PLUME EXPANSION: WHICH AXIS WINS, AND BY HOW MUCH?

Student: A round laser spot makes a flat ZnO plume. Why should it shoot forward instead of staying flat?

Lecturer: Premises first: an ideal gas in vacuum, uniform temperature T, no heat exchange, no viscosity, no separation of species. The density is ∝ exp(−x²/2X² − y²/2Y² − z²/2Z²), so X, Y, Z are standard deviations. The target plane z = 0 is a symmetry plane. Put vₓ = xX′/X, and likewise for y and z. With θ = kT/m and m the mean particle mass, the acceleration xX″/X equals the pressure force per mass, θx/X². Hence

XX″ = YY″ = ZZ″ = θ = θ₀(X₀Y₀Z₀/XYZ)^g, g = γ − 1.

The last equality is the adiabatic law. Release from rest.

Student: So Z, if shortest, accelerates most. But once Z overtakes X, X accelerates more. Couldn't it catch up?

Lecturer: Not in speed. Let r = ln(Z/X), starting at r₀ < 0. Multiplying each equation by its velocity and integrating gives

½(Z′² − X′²) = ∫θ dr = θ(r − r₀) + ∫(−θ′)(r − r₀)dt.

All widths grow, so θ′ < 0. At first r rises. At a return to r₀ the formula would give Z′ > X′ while Z < X, hence r′ = Z′/Z − X′/X > 0: r would be rising, not returning. So r stays above r₀, and Z′ > X′ at all t > 0.

Student: What can the final speeds depend on?

Lecturer: For a round spot, X = Y. Scale lengths by X₀ and speeds by √θ₀. Two numbers remain, σ = Z₀/X₀ and g, so U = √θ₀ u(σ, g). Enlarging the plume at fixed shape stretches time and leaves U unchanged. Energy conservation reads

2X′² + Z′² + 2θ/g = 2θ₀/g.

Student: Take g to its limits, then.

Lecturer: For g → 0, θ stays near θ₀ until ln(volume ratio) ~ 1/g. Meanwhile X = X₀f(t√θ₀/X₀) with ff″ = 1, so f′² = 2 ln f, f(s) ≈ s√(2 ln s), and r → 0. The work formula gives U_Z² − U_X² → 2θ₀ ln(1/σ), while each U² ≈ 2θ₀/(3g). Thus

U_Z/U_X ≈ 1 + (3g/2) ln(1/σ).

The correction reaches 1 at g = 2/[3 ln(1/σ)]. At the other end, g = 2/f_d with f_d ≥ 3 quadratic degrees of freedom, so the top is g = 2/3. I take that value from here on.

Student: And time?

Lecturer: Early, Z ≈ Z₀ + θ₀t²/(2Z₀), for t much shorter than both X₀/√θ₀ and Z₀/√θ₀. For the overall size R² = 2X² + Z², the equations and energy give (R²)″ = 6θ₀, so R² = R₀² + 3θ₀t². Late, R ≈ √(3θ₀) t[1 + R₀²/(6θ₀t²)]. The crossover is t_R = R₀/√(3θ₀).

Student: That hides the shape.

Lecturer: Set √2 X = R cos φ, Z = R sin φ, F = cos²φ sin φ, and s = arctan(t/t_R). Energy becomes

(dφ/ds)² = 1 − (F₀/F)^(2/3), with s running from 0 to π/2.

At the end U_Z/U_X = √2 tan φ∞. Three regimes follow.

THIN, σ ≪ 1. Here F₀ ≈ σ/√2. Near the axis put φ = π/2 − y√F₀, so F₀/F ≈ y⁻². Subtracting the free motion dφ/ds = 1 leaves, at order √F₀,

∫_q^∞ [(1 − y^(−4/3))^(−1/2) − 1]dy = q.

The rest of the path adds order F₀^(2/3), which vanishes faster. The root is q = 1.48, so

U_Z/U_X ≈ C/√σ, C = 2^(3/4)/q = 1.13,
U_Z ≈ √(3θ₀)(1 − σ/C²).

NEARLY ROUND, σ ≈ 1. The sphere has W = √(X₀² + θ₀t²). A small volume-preserving distortion Wη obeys (Wη)″ = −W″η, or d²η/ds² = −2η. So ln(Z/X) = cos(√2 s) ln σ, and

U_Z/U_X ≈ σ^(−p), p = −cos(π/√2) = 0.606.

LONG, σ ≫ 1. The cylinder has X′² = (3θ₀/2)[1 − (X₀/X)^(4/3)]. Integrating Z″ ≈ (θ₀/Z₀)(X₀/X)^(4/3) gives the leading departure from U_Z = 0:

U_Z/U_X ≈ B(1/4, 1/2)/(2σ) = 2.62/σ, B being the beta function.

Student: Where do they cross?

Lecturer: Equating neighbouring laws gives σ = 0.305 and σ = 11.5.

The three limiting laws are compared with the full φ integral, shown as points, for a round spot with g = 2/3. The speed ratio falls from above 1 for flat plumes to below 1 for long ones, and the laws steepen from thin to nearly round to long. The vertical lines mark where neighbouring laws cross.

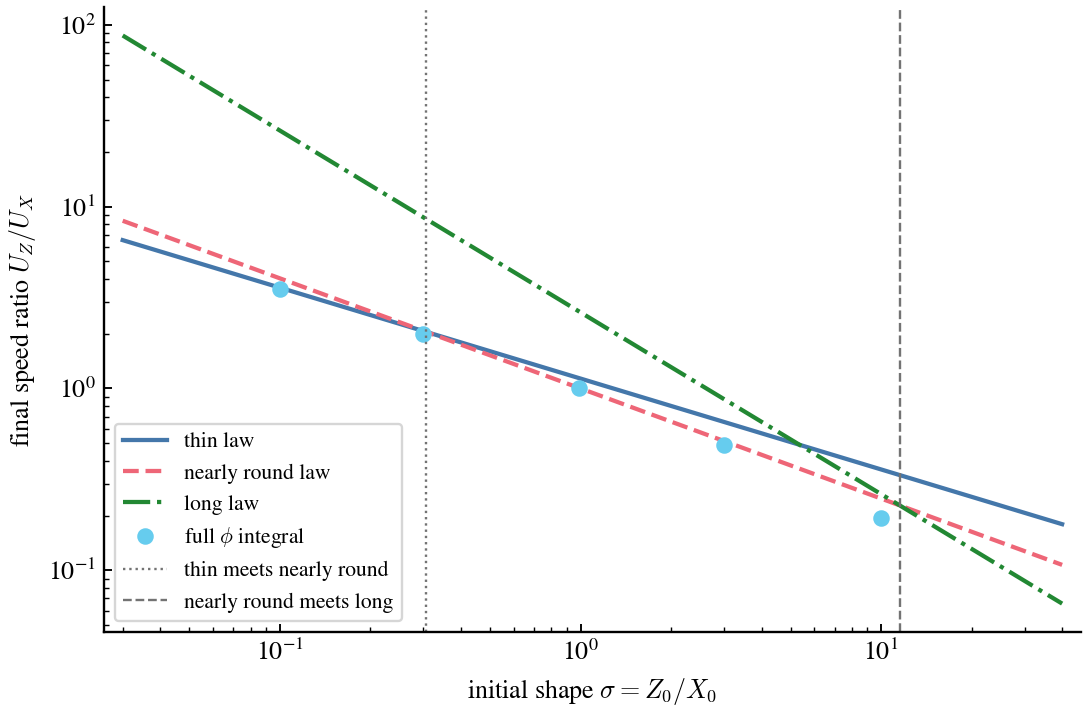

Student: Now my 2 mm spot.

Lecturer: Model the plume as neutral Zn and O atoms in equal numbers, γ = 5/3. I assume T₀ = 10000 K, Z₀ = 0.05 mm, and that the spot edge is where density has dropped by e⁻², so X₀ = 0.500 mm. Then:

σ = 0.10
√θ₀ = 1430 m/s
Z₀/√θ₀ = 35.0 ns
t_R = 286 ns
U_Z = 2300 m/s
U_X = 651 m/s

The full φ integral gives U_Z/U_X = 3.53; the thin law gives 3.58.

Student: And if my temperature guess is off by a factor of four?

Lecturer: Both speeds change by a factor of two; their ratio stays. At this σ the small-g correction would reach 1 at g = 0.290, below our 2/3, so this plume lies beyond the nearly isotropic regime. The short axis wins clearly.